# Genealogical spin functions by two routes, with the singlets of rectangular H₄

## Conventions and statement

I set $\hbar=1$ and consider $N$ spins $1/2$. Each has orthonormal states $\alpha,\beta$, with $s_z\alpha=\alpha/2$, $s_z\beta=-\beta/2$, $s_-\alpha=\beta$ and $s_+\beta=\alpha$. In a product such as $\alpha\beta\alpha$ the position gives the electron number. The spin of the first $k$ electrons is $\mathbf S_k=\mathbf s_1+\dots+\mathbf s_k$, and $\mathbf S=\mathbf S_N$.

By a multiplet of spin $j$ I mean $2j+1$ orthonormal functions $X(j,m)$ with projection $m$ and Condon–Shortley phases:

$$S_\pm X(j,m)=\sqrt{(j\mp m)(j\pm m+1)}\;X(j,m\pm1).\tag{1}$$

A path is a sequence $p=(j_1,\dots,j_N)$ of non-negative spins that starts at $j_1=1/2$, moves in steps of $\pm1/2$ and ends at $j_N=S$. Deleting the last entry gives the parent path, with spin $j=j_{N-1}$. I write the parent's functions as $X(j,m)$ and set them to zero for $|m|>j$.

The Kotani–Yamanouchi construction starts from $\alpha,\beta$ at $N=1$. For **addition**, $j=S-1/2$, it sets

$$X_p(N,S,M)=\frac{\sqrt{S+M}\,X(S-\tfrac12,M-\tfrac12)\,\alpha+\sqrt{S-M}\,X(S-\tfrac12,M+\tfrac12)\,\beta}{\sqrt{2S}},\tag{2}$$

and for **subtraction**, $j=S+1/2$,

$$X_p(N,S,M)=\frac{-\sqrt{S-M+1}\,X(S+\tfrac12,M-\tfrac12)\,\alpha+\sqrt{S+M+1}\,X(S+\tfrac12,M+\tfrac12)\,\beta}{\sqrt{2S+2}}.\tag{3}$$

I want to prove that each path gives a multiplet, that

$$\langle X_p(N,S,M)|X_q(N,S',M')\rangle=\delta_{pq}\,\delta_{MM'},\tag{4}$$

and that these functions span the spin space. One overall phase per multiplet is free. I fix it by requiring that, at $M=S$, the term containing $X(j,j)$ has a positive coefficient. Both proofs are inductions on $N$, starting from the multiplet $\alpha,\beta$.

## Route 1: diagonalising the total spin

### The two-dimensional block

Let $\mathbf J=\mathbf S_{N-1}$ be the parent's spin and $\mathbf s$ the new one. They commute, so

$$\mathbf S^2=\mathbf J^2+\tfrac34+2J_zs_z+J_+s_-+J_-s_+.$$

For one parent multiplet, the products with total projection $M$ are

$$e_1(M)=X(j,M-\tfrac12)\,\alpha,\qquad e_2(M)=X(j,M+\tfrac12)\,\beta.$$

I put $a=j+1/2$, so that $j(j+1)=a^2-1/4$. The term $2J_zs_z$ contributes $M-1/2$ on $e_1$ and $-(M+1/2)$ on $e_2$. By (1), the two ladder terms connect $e_1$ and $e_2$ with the element $\sqrt{(a+M)(a-M)}$. For $|M|<a$ the block is therefore

$$\mathbf S^2=\begin{pmatrix}a^2+M&\sqrt{a^2-M^2}\\ \sqrt{a^2-M^2}&a^2-M\end{pmatrix}.$$

After I subtract $a^2$ from the diagonal, the remainder has trace zero and determinant $-a^2$. The eigenvalues are thus $a(a+1)$ and $a(a-1)$, which correspond to $S=a$ and $S=a-1$. For the coefficients $(c_1,c_2)$ of $e_1,e_2$, the first row of the eigenvalue equation reads

$$\sqrt{a^2-M^2}\;c_2=(\pm a-M)\,c_1.$$

Its normalised solutions are

$$c^{+}(M)=\frac{(\sqrt{a+M},\ \sqrt{a-M})}{\sqrt{2a}},\qquad c^{-}(M)=\frac{(-\sqrt{a-M},\ \sqrt{a+M})}{\sqrt{2a}}.$$

Putting $a=S$ in $c^+$ gives (2), and putting $a=S+1$ in $c^-$ gives (3). At $M=\pm a$ a single product survives. Its eigenvalue is $a(a+1)$, and $c^+$ covers this case because the coefficient of the missing product vanishes. A parent with $j=0$ has no other values of $M$, so it admits no subtraction.

### The phases

Diagonalisation leaves a separate phase free at each $M$, while the next induction step needs (1). I therefore apply $S_-=J_-+s_-$. It takes $(c_1,c_2)$ at projection $M$ to

$$\Big(\sqrt{(a+M-1)(a-M+1)}\;c_1,\ \ c_1+\sqrt{a^2-M^2}\;c_2\Big)$$

at projection $M-1$. Inserting the two eigenvectors, I find

$$S_-c^+(M)=\sqrt{(a+M)(a-M+1)}\;c^+(M-1),$$

$$S_-c^-(M)=\sqrt{(a+M-1)(a-M)}\;c^-(M-1).$$

With $a=S$ and $a=S+1$ respectively, both factors equal $\sqrt{(S+M)(S-M+1)}$. This is the lowering half of (1), and the raising half is its adjoint. At $M=S$ the term containing $X(j,j)$ has the coefficient $1$ in (2) and $\sqrt{(2S+1)/(2S+2)}$ in (3), so the overall phase convention holds too.

### Orthogonality and completeness

For $k<N$ the operator $\mathbf S_k^2$ does not act on the last spin. By induction, both parent functions in (2) or (3) are its eigenfunctions with the same eigenvalue $j_k(j_k+1)$. Hence $X_p$ is a simultaneous eigenfunction of $\mathbf S_1^2,\dots,\mathbf S_N^2$ and $S_z$.

Two distinct paths differ at some $k$. Their functions then belong to different eigenvalues of the Hermitian operator $\mathbf S_k^2$ and are orthogonal. The operator $S_z$ separates different $M$ in the same way, which proves (4).

A parent with $2j+1$ members produces $(2j+2)+2j=2(2j+1)$ functions. Their total number doubles at each step and reaches $2^N$, the dimension of the spin space, so they form a basis.

## Route 2: spinor polynomials and finite rotations

### A multiplet as one polynomial

Here I use neither the matrix of $\mathbf S^2$ nor (1) as an input. For two complex variables $z=(u,v)$ I define

$$\chi(z)=u\,\alpha+v\,\beta.$$

A rotation acts on one spin as a matrix $U\in SU(2)$, so that $U\chi(z)=\chi(Uz)$. On several spins it acts as $R=U\otimes\dots\otimes U$. I call a homogeneous polynomial $F(z)$, with spin functions as coefficients, covariant if

$$R\,F(z)=F(Uz)\tag{5}$$

for every $U$. If its degree is $n=2j$, I define functions $X(j,m)$ by

$$F(z)=\sum_{m=-j}^{j}\binom{2j}{j+m}^{1/2}u^{j+m}v^{j-m}\,X(j,m).\tag{6}$$

Differentiating (5) at the identity and taking complex combinations of the generators gives

$$S_zF=\tfrac12(u\partial_u-v\partial_v)F,\qquad S_-F=u\,\partial_vF,\qquad S_+F=v\,\partial_uF.$$

Comparison of coefficients shows that $X(j,m)$ has projection $m$ and that its lowering factor is

$$(j-m+1)\left[\binom{2j}{j+m-1}\Big/\binom{2j}{j+m}\right]^{1/2}=\sqrt{(j+m)(j-m+1)}.$$

The raising factor follows by exchanging $u$ and $v$. Thus covariance implies (1), and $\mathbf S^2=S_-S_++S_z^2+S_z$ then has the value $j(j+1)$.

Orthonormality also becomes a polynomial identity. With $t=\bar u u'+\bar v v'$, the binomial theorem shows that (4) is equivalent to

$$\langle F_p(z)|F_q(z')\rangle=\delta_{pq}\,t^{\,n},\tag{7}$$

where $n$ is the degree of $F_p$. For one spin, $F=\chi$ satisfies both (5) and (7).

### Two ways to attach a spin

From a covariant parent $F$ of degree $n$ I form

$$F^+=F\,\chi,\qquad F^-=\frac{(\partial_uF)\,\beta-(\partial_vF)\,\alpha}{\sqrt{n(n+1)}},\tag{8}$$

the second for $n\ge1$. Their degrees are $n+1$ and $n-1$. The product $F^+$ is covariant because each factor is.

For $F^-$, I regard the derivative $dF_z$ as the linear map that sends $\alpha$ to $\partial_uF$ and $\beta$ to $\partial_vF$. The numerator of $F^-$ is then $(dF_z\otimes1)\,\epsilon$, with $\epsilon=\alpha\beta-\beta\alpha$. The chain rule applied to (5) gives $R\,dF_z=dF_{Uz}\,U$. Also $(U\otimes U)\epsilon=(\det U)\,\epsilon=\epsilon$. Therefore

$$(R\otimes U)(dF_z\otimes1)\,\epsilon=(dF_{Uz}\otimes1)(U\otimes U)\,\epsilon=(dF_{Uz}\otimes1)\,\epsilon,$$

and $F^-$ is covariant. The two polynomials carry the spins $j+1/2$ and $j-1/2$.

### Overlaps

I assume (7) for the parents. For two descendants of the same parent, the orthonormality of $\alpha,\beta$ gives

$$\langle F^+(z)|F^+(z')\rangle=t^n\,t=t^{n+1},$$

$$\langle F^-(z)|F^-(z')\rangle=\frac{(\partial_{\bar u}\partial_{u'}+\partial_{\bar v}\partial_{v'})\,t^n}{n(n+1)}=\frac{2n+n(n-1)}{n(n+1)}\,t^{n-1}=t^{n-1},$$

$$\langle F^+(z)|F^-(z')\rangle=\frac{(\bar v\,\partial_{u'}-\bar u\,\partial_{v'})\,t^n}{\sqrt{n(n+1)}}=\frac{n\,t^{n-1}(\bar v\bar u-\bar u\bar v)}{\sqrt{n(n+1)}}=0.$$

For descendants of different parents, the same multiplications and derivatives act on an overlap that is identically zero. So (7) passes from $N-1$ to $N$, and (4) is proved. The $n+1$ coefficients of a parent yield $(n+2)+n=2(n+1)$ orthonormal coefficients, which again makes $2^N$ functions in all.

### Reading off the coefficients

I put $r=S+M$, extract the coefficient of $u^rv^{2S-r}$ in (8), and divide it by $\binom{2S}{r}^{1/2}$ as (6) requires.

For addition, $n=2S-1$. The term with $\alpha$ takes one power of $u$ from $\chi$, so it contains the parent projection $M-1/2$. The term with $\beta$ contains $M+1/2$. Both coefficients are positive, with squares

$$\frac{\binom{2S-1}{r-1}}{\binom{2S}{r}}=\frac{S+M}{2S},\qquad\frac{\binom{2S-1}{r}}{\binom{2S}{r}}=\frac{S-M}{2S}.$$

This is (2).

For subtraction, $n=2S+1$. The term with $\alpha$ comes from $-\partial_v$ acting on $u^rv^{2S-r+1}$, so it is negative and contains the parent projection $M-1/2$. The term with $\beta$ comes from $\partial_u$ acting on $u^{r+1}v^{2S-r}$, so it is positive and contains $M+1/2$. Their squared coefficients are

$$\frac{(2S-r+1)^2\binom{2S+1}{r}}{(2S+1)(2S+2)\binom{2S}{r}}=\frac{S-M+1}{2S+2},\qquad\frac{(r+1)^2\binom{2S+1}{r+1}}{(2S+1)(2S+2)\binom{2S}{r}}=\frac{S+M+1}{2S+2}.$$

This is (3).

## The two singlets of rectangular H₄

I number the atoms 1 to 4 around the rectangle and place one electron in each of four orthonormal site orbitals. When I antisymmetrise the orbital product times a spin function, every permutation other than the identity drops out of the overlap. The normalised four-electron states therefore inherit (4), and spin $i$ belongs to site $i$.

A path ending at $j_4=0$ must have $j_3=1/2$, while $j_2$ is $0$ or $1$. There are thus two singlets, $A=(\tfrac12,0,\tfrac12,0)$ and $B=(\tfrac12,1,\tfrac12,0)$.

For $A$, subtraction, addition and subtraction give

$$X_A=\tfrac12(\alpha\beta-\beta\alpha)(\alpha\beta-\beta\alpha).$$

For $B$, applying (3) to the two-electron triplet gives the doublet

$$X(\tfrac12,\tfrac12)=\frac{2\alpha\alpha\beta-\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt6},\qquad X(\tfrac12,-\tfrac12)=\frac{\alpha\beta\beta+\beta\alpha\beta-2\beta\beta\alpha}{\sqrt6}.$$

On the second route, (8) applied to $\chi\chi$ gives $[(\alpha\chi+\chi\alpha)\beta-(\beta\chi+\chi\beta)\alpha]/\sqrt6$, whose coefficients of $u$ and $v$ are these same two functions. The last subtraction yields

$$X_B=\frac{2\alpha\alpha\beta\beta+2\beta\beta\alpha\alpha-\alpha\beta\alpha\beta-\alpha\beta\beta\alpha-\beta\alpha\alpha\beta-\beta\alpha\beta\alpha}{2\sqrt3}.$$

To see how the paths mix, I assume a Heisenberg model with positive couplings along the edges:

$$H=g_x(\mathbf s_1\cdot\mathbf s_2+\mathbf s_3\cdot\mathbf s_4)+g_y(\mathbf s_2\cdot\mathbf s_3+\mathbf s_4\cdot\mathbf s_1).$$

On a singlet, $\mathbf s_1+\mathbf s_2$ acts as $-(\mathbf s_3+\mathbf s_4)$, so $\mathbf s_1\cdot\mathbf s_2$ and $\mathbf s_3\cdot\mathbf s_4$ act alike. The same argument holds for the other two edges. The label $j_2$ gives $\mathbf s_1\cdot\mathbf s_2=-3/4$ on $X_A$ and $1/4$ on $X_B$.

Next I use Dirac's identity $\mathbf s_2\cdot\mathbf s_3=P_{23}/2-1/4$, where $P_{23}$ exchanges spins 2 and 3. Exchanging them in the explicit functions gives $P_{23}X_A=(X_A+\sqrt3X_B)/2$ and $P_{23}X_B=(\sqrt3X_A-X_B)/2$. In the basis $X_A,X_B$ I obtain

$$H=\begin{pmatrix}-\tfrac32g_x&\tfrac{\sqrt3}{2}g_y\\ \tfrac{\sqrt3}{2}g_y&\tfrac12g_x-g_y\end{pmatrix}.$$

The singlet energies and the weight $w_B$ of path $B$ in the lower state are

$$E_\pm=-\frac{g_x+g_y}{2}\pm\Delta,\qquad\Delta=\sqrt{g_x^2-g_xg_y+g_y^2},\qquad w_B=\frac12\left(1-\frac{2g_x-g_y}{2\Delta}\right).$$

With assumed couplings $g_x$ = 1.0 eV and $g_y$ = 0.5 eV, the model has $E_-$ = −1.62 eV, $E_+$ = 0.116 eV and $w_B$ = 0.0670. For the square, $g_x=g_y$, the weight is $1/4$.

The coupling $g_y$ runs along the logarithmic axis of the plot, which shows $w_B$ at fixed $g_x$ = 1.0 eV. For $g_y\ll g_x$ the lower singlet is almost pure path $A$, with spins 1 and 2 paired, and the weight of $B$ rises through $1/4$ at the square to $1/2$ at $g_y=2g_x$. For $g_y\gg g_x$ it levels off at $3/4$ rather than $1$, because the state approaches $(X_A-\sqrt3X_B)/2$, in which spins 2 and 3 form a singlet.

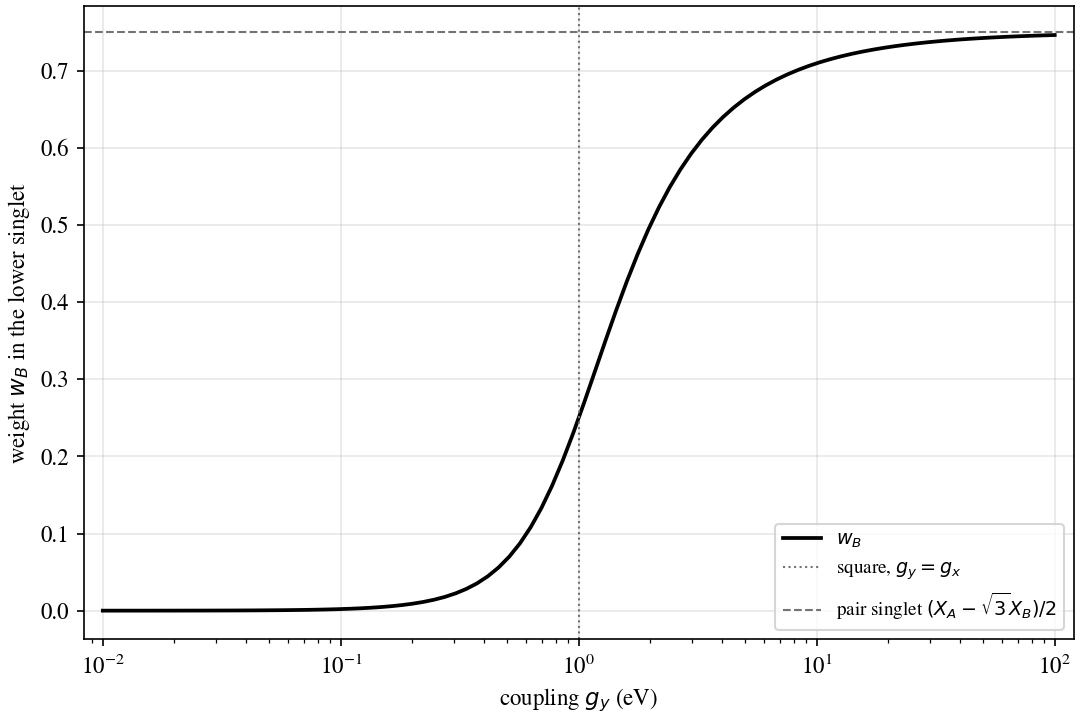

## What each route assumes

**Route 1** takes the ladder elements (1) for the parent and the new spin as input, together with the commutation of operators on different electrons. Its orthogonality proof rests on the Hermiticity of $\mathbf S_k^2$ and $S_z$. The values $S=j\pm1/2$ come out as roots of the block. The relative phases between different $M$ have to be chosen and then verified with $S_-$.

**Route 2** assumes that a rotation acts by the same matrix $U$ on every spin, with $\det U=1$, which makes $\epsilon$ invariant. It takes the binomial weights in (6) as a definition and uses the product inner product for the overlaps. The ladder elements and relative phases are consequences of covariance. The two maps (8) are proposed at the outset, so the dimension count is what shows that no multiplet is missing.

**Both routes** assume that each added particle has spin $1/2$, that the overall phases follow the stated convention, and that the coupling order is fixed. The basis depends on this order: coupling spins 2 and 3 first gives, up to sign, the pair singlet $(X_A-\sqrt3X_B)/2$, on which $P_{23}=-1$. Neither derivation uses a Hamiltonian or a geometry. Orthonormal site orbitals enter when I carry (4) over to the electronic states of H₄, and the assumed Heisenberg model enters in $E_\pm$ and $w_B$.